\section{Guard-ring spacings for equal voltage sharing}

A heavily doped n-type region meets a p-type layer at $x=0$, and $x>0$ is the distance from this main junction along the surface. Potential and field depend on $x$ alone. The layer has a uniform net acceptor density $N$ and permittivity $\varepsilon$. Under reverse bias it is depleted for $0<x<W$, where its charge density is $-qN$ with $q>0$; for $x>W$ it is neutral and free of field. The n-type region is an equipotential.

The potential $\varphi$ is measured from the neutral part of the layer, so $\varphi=0$ for $x\ge W$. The voltage $V=\varphi(0)>0$ is the total drop across the depletion layer, applied plus built-in. The field $E=-\mathrm{d}\varphi/\mathrm{d}x$ counts as positive when it points away from the main junction.

A guard ring is a floating n-type strip. It is modelled as an equipotential with zero net charge per unit area of its cross-section, and the potential is continuous at its edges. Rings are numbered $k=1,\dots,n$ outward. Their width is zero until Problem 7 makes it finite.

\subsection*{Problem 1: the depletion layer without rings}

Find the field, the potential and the depletion width as functions of $V$.

\textbf{Solution.} Gauss's law in the depleted layer reads
\begin{equation}
\frac{\mathrm{d}E}{\mathrm{d}x}=-\frac{qN}{\varepsilon},\qquad E(W)=0 .
\end{equation}
Integration from $x$ to $W$ gives
\begin{equation}
E(x)=\frac{qN}{\varepsilon}\,(W-x). \label{eq:field}
\end{equation}
Since $\varphi(W)=0$, a second integration gives
\begin{equation}
\varphi(x)=\int_x^W E(t)\,\mathrm{d}t=\frac{qN}{2\varepsilon}\,(W-x)^2 . \label{eq:phi}
\end{equation}
The condition $\varphi(0)=V$ fixes the width:
\begin{equation}
W=\sqrt{\frac{2\varepsilon V}{qN}} . \label{eq:W}
\end{equation}
With this width the potential and the field at the main junction become
\begin{equation}
\varphi(x)=V\left(1-\frac{x}{W}\right)^2,\qquad E(0)=\frac{qNW}{\varepsilon}. \label{eq:scaled}
\end{equation}
The field falls linearly with distance, so equal distances near the main junction and near the depletion edge carry different voltages.

\subsection*{Problem 2: the potential of a floating ring}

A ring of zero width lies at a distance $d$ from the main junction, with $0<d<W$. Find the voltage $U(d)$ between the main junction and the ring.

\textbf{Solution.} Gauss's law across the ring relates the jump of the field to the ring's net charge $\sigma$ per unit area:
\begin{equation}
E(d^+)-E(d^-)=\frac{\sigma}{\varepsilon}=0 .
\end{equation}
Field and potential are therefore both continuous at the ring. On either side the differential equation is that of Problem 1, and the end conditions are unchanged. Hence \eqref{eq:phi} remains the solution, and the ring takes the potential $\varphi(d)$ of its position. The voltage from the main junction to the ring is
\begin{equation}
U(d)=V-\varphi(d)=\frac{qN}{2\varepsilon}\left(2Wd-d^2\right).
\end{equation}
Insertion of \eqref{eq:W} expresses it through the bias:
\begin{equation}
U(d)=d\,\sqrt{\frac{2qNV}{\varepsilon}}-\frac{qNd^2}{2\varepsilon}. \label{eq:U}
\end{equation}
The argument applies to each ring in turn, so any number of such rings leaves the potential unchanged. In particular, the field at the main junction stays at $qNW/\varepsilon$ whatever the number of rings. In this model the ring positions determine how the voltage is divided, and they do not reduce the peak field.

\subsection*{Problem 3: equal gaps}

Place $n$ rings at $x_k=kW/(n+1)$. Find the voltage across each of the $n+1$ intervals, the last of which runs from ring $n$ to the depletion edge.

\textbf{Solution.} Put $x_0=0$ and $x_{n+1}=W$. From \eqref{eq:scaled}, the drop across interval $k$ is
\begin{align}
\Delta V_k&=\varphi(x_{k-1})-\varphi(x_k)\nonumber\\
&=V\,\frac{(n+2-k)^2-(n+1-k)^2}{(n+1)^2}
=V\,\frac{2n+3-2k}{(n+1)^2}. \label{eq:equalgaps}
\end{align}
The first interval takes $(2n+1)V/(n+1)^2$ and the last takes $V/(n+1)^2$. Their ratio is $2n+1$. For four rings the innermost interval thus carries nine times the voltage of the outermost one. Equal sharing requires the inner gaps to be narrower.

\subsection*{Problem 4: positions and gaps for equal drops}

Find the ring positions for which all $n+1$ drops are equal, and from them the gaps $s_k=x_k-x_{k-1}$.

\textbf{Solution.} The $n+1$ drops add up to $V$, so each equals $V/(n+1)$. After $k$ drops the potential must be
\begin{equation}
\varphi(x_k)=V\left(1-\frac{k}{n+1}\right).
\end{equation}
Equation \eqref{eq:scaled} turns this into a condition on the position:
\begin{equation}
\left(1-\frac{x_k}{W}\right)^2=1-\frac{k}{n+1}.
\end{equation}
Inside the depletion layer $1-x_k/W$ is positive, which selects the positive root:
\begin{equation}
x_k=W\left[1-\sqrt{1-\frac{k}{n+1}}\,\right]. \label{eq:xk}
\end{equation}
The position is unique, because $\varphi$ decreases strictly between $0$ and $W$. Subtraction of neighbouring positions gives the gaps
\begin{equation}
s_k=W\left[\sqrt{1-\frac{k-1}{n+1}}-\sqrt{1-\frac{k}{n+1}}\,\right],\qquad k=1,\dots,n. \label{eq:sk}
\end{equation}
The first $n$ drops lie across these gaps. The remaining drop lies between ring $n$ and the depletion edge.

\subsection*{Problem 5: growth and sum of the gaps}

Show that the gaps widen outward. Find the ratio of the last gap to the first, the sum of all gaps, and the distance from the last ring to the depletion edge.

\textbf{Solution.} Take the common factor $1/\sqrt{n+1}$ out of \eqref{eq:sk} and multiply numerator and denominator by the sum of the two roots:
\begin{equation}
s_k=\frac{W}{\sqrt{n+1}}\;\frac{1}{\sqrt{n+2-k}+\sqrt{n+1-k}} . \label{eq:rational}
\end{equation}
Both roots in the denominator decrease as $k$ grows, so $s_k$ increases with $k$. The ratio of the outermost gap to the innermost is
\begin{equation}
\frac{s_n}{s_1}=\frac{\sqrt{n+1}+\sqrt{n}}{\sqrt2+1}
=(\sqrt2-1)\left(\sqrt{n+1}+\sqrt n\right). \label{eq:ratio}
\end{equation}
In the sum of the gaps each intermediate position cancels, which leaves $x_n-x_0$:
\begin{equation}
\sum_{k=1}^{n}s_k=x_n=W\left[1-\frac{1}{\sqrt{n+1}}\right]. \label{eq:sum}
\end{equation}
The depletion layer extends beyond the last ring by
\begin{equation}
W-x_n=\frac{W}{\sqrt{n+1}} . \label{eq:rest}
\end{equation}
This outer interval is wider than the last gap by the factor $1/(\sqrt2-1)=\sqrt2+1$, and it carries the same voltage. It has to remain free for the depletion layer if the division of the voltage is to hold.

\subsection*{Problem 6: the same rings at another voltage}

The gaps are laid out for the voltage $V$. The diode is then operated at $V'$, and its depletion layer still reaches beyond ring $n$. Find the new drops.

\textbf{Solution.} Let $r=\sqrt{V'/V}$, while $W$ and $x_k$ keep their design values. By \eqref{eq:W} the depletion width is now $rW$, and the premise reads $rW>x_n$. With $qN/(2\varepsilon)=V/W^2$, the drop across gap $k$ is
\begin{align}
\Delta V'_k&=\frac{V}{W^2}\left[(rW-x_{k-1})^2-(rW-x_k)^2\right]\nonumber\\
&=\frac{V s_k}{W^2}\left(2rW-x_{k-1}-x_k\right).
\end{align}
At $r=1$ this expression equals $V/(n+1)$. The rest is linear in $r-1$, so
\begin{equation}
\Delta V'_k=\frac{V}{n+1}+2(r-1)\,V\,\frac{s_k}{W}. \label{eq:off}
\end{equation}
The outermost interval, from ring $n$ to the new depletion edge, takes
\begin{equation}
\Delta V'_{n+1}=\frac{V}{W^2}(rW-x_n)^2
=V\left(r-1+\frac{1}{\sqrt{n+1}}\right)^2 . \label{eq:offlast}
\end{equation}
The second term of \eqref{eq:off} is proportional to the gap. Below the design voltage the wide outer gaps therefore lose more than the narrow inner ones, and the innermost gap has the largest drop of the $n$ gaps. Above the design voltage the order is reversed. Equal sharing belongs to one voltage.

\subsection*{Problem 7: rings of finite width}

Each ring now has the width $b$. It remains an equipotential with zero net charge per unit area. Show that the gaps between facing edges are still given by \eqref{eq:sk}, and locate the ring edges.

\textbf{Solution.} Gauss's law across the whole ring gives equal fields just outside its two edges, because the enclosed net charge is zero. The potentials of the two edges are equal as well. The strips can therefore be cut out and the remaining pieces of the p-type layer joined. If $j$ complete rings lie between the main junction and a point in a gap, the joined coordinate of that point is
\begin{equation}
y=x-jb .
\end{equation}
In this coordinate field and potential are continuous, and $\mathrm{d}E/\mathrm{d}y=-qN/\varepsilon$ holds throughout the depleted layer. The end conditions are those of Problem 1. All earlier results thus hold with $y$ in place of $x$, and the gaps keep their values. With $x_k$ from \eqref{eq:xk}, the edges of ring $k$ lie at
\begin{equation}
x_k^{\mathrm{in}}=x_k+(k-1)b,\qquad x_k^{\mathrm{out}}=x_k+kb , \label{eq:edges}
\end{equation}
and the depletion edge lies at $W+nb$.

\subsection*{Problem 8: four n-type rings on a p-type diamond diode}

A diode with a p-type diamond layer is to block a total voltage of 1000 V with four n-type rings. The static dielectric constant of diamond is 5.7 at 300 K (compiled value, Ioffe Institute). The net acceptor density is assumed to be 10¹⁶ cm$^{-3}$, and the ring width is assumed to be 2000 nm. Find the layout for equal sharing, and the drops when the same diode is operated at 800 V.

\textbf{Solution.} Equation \eqref{eq:W} with $\varepsilon=\varepsilon_r\varepsilon_0$ gives a depletion width, without the ring widths, of
\begin{center}
$W=\,$7.94 $\mu$m.
\end{center}
Each of the five intervals is to carry 200 V. For $n=4$, equation \eqref{eq:sk} becomes
\begin{equation}
s_k=\frac{W}{\sqrt5}\left(\sqrt{6-k}-\sqrt{5-k}\right),\qquad k=1,2,3,4 .
\end{equation}
The table lists these gaps, the ring potentials above the neutral layer at the design voltage, and the ring edges from \eqref{eq:edges}. Its last column gives the drop across each gap at the lower voltage, from \eqref{eq:off}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$k$ & $s_k$ ($\mu$m) & $\varphi(x_k)$ (V) & $x_k^{\mathrm{in}}$ ($\mu$m) & $x_k^{\mathrm{out}}$ ($\mu$m) & $\Delta V'_k$ (V)\\
\hline
1 & 0.838 & 800 & 0.838 & 2.84 & 178\\
2 & 0.951 & 600 & 3.79 & 5.79 & 175\\
3 & 1.13 & 400 & 6.92 & 8.92 & 170\\
4 & 1.47 & 200 & 10.4 & 12.4 & 161\\
\hline
\end{tabular}
\end{center}

The outermost gap is 1.75 times as wide as the innermost, in agreement with \eqref{eq:ratio}. The four gaps add up to 4.39 $\mu$m, as \eqref{eq:sum} requires. Beyond the last ring the depletion layer extends a further 3.55 $\mu$m and carries the fifth drop. With the ring widths included, the depletion edge lies 15.9 $\mu$m from the main junction.

The plot below shows the potential along the surface at the design voltage of 1000 V, for a net acceptor density of 10¹⁶ cm$^{-3}$ and a ring width of 2000 nm. The four plateaus are the rings. The potential falls by the same amount in each of the five intervals between the main junction and the depletion edge, although these intervals widen outward.

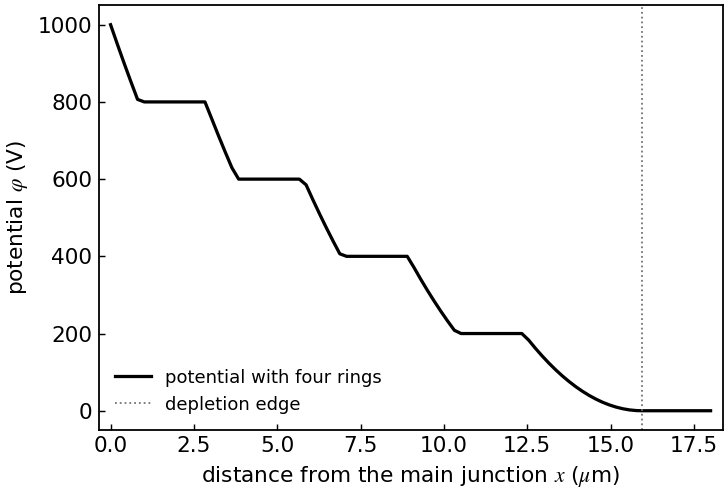

The field at the main junction follows from \eqref{eq:scaled} as 2.52 × 10⁶ V/cm. By Problem 2 it has this value with or without the rings.

At 800 V the depletion width without the ring widths is 7.10 $\mu$m, which exceeds the sum of the gaps, so \eqref{eq:off} and \eqref{eq:offlast} apply. The interval outside ring 4 then takes 117 V, less than any of the four gaps. The five drops add up to the lower voltage.

The layout rests on the assumed acceptor density. Since $W\propto N^{-1/2}$ at fixed $V$ and $\varepsilon$, a density four times as large would halve every gap and double the field at the main junction. The ring width shifts the edges and leaves the gaps unchanged.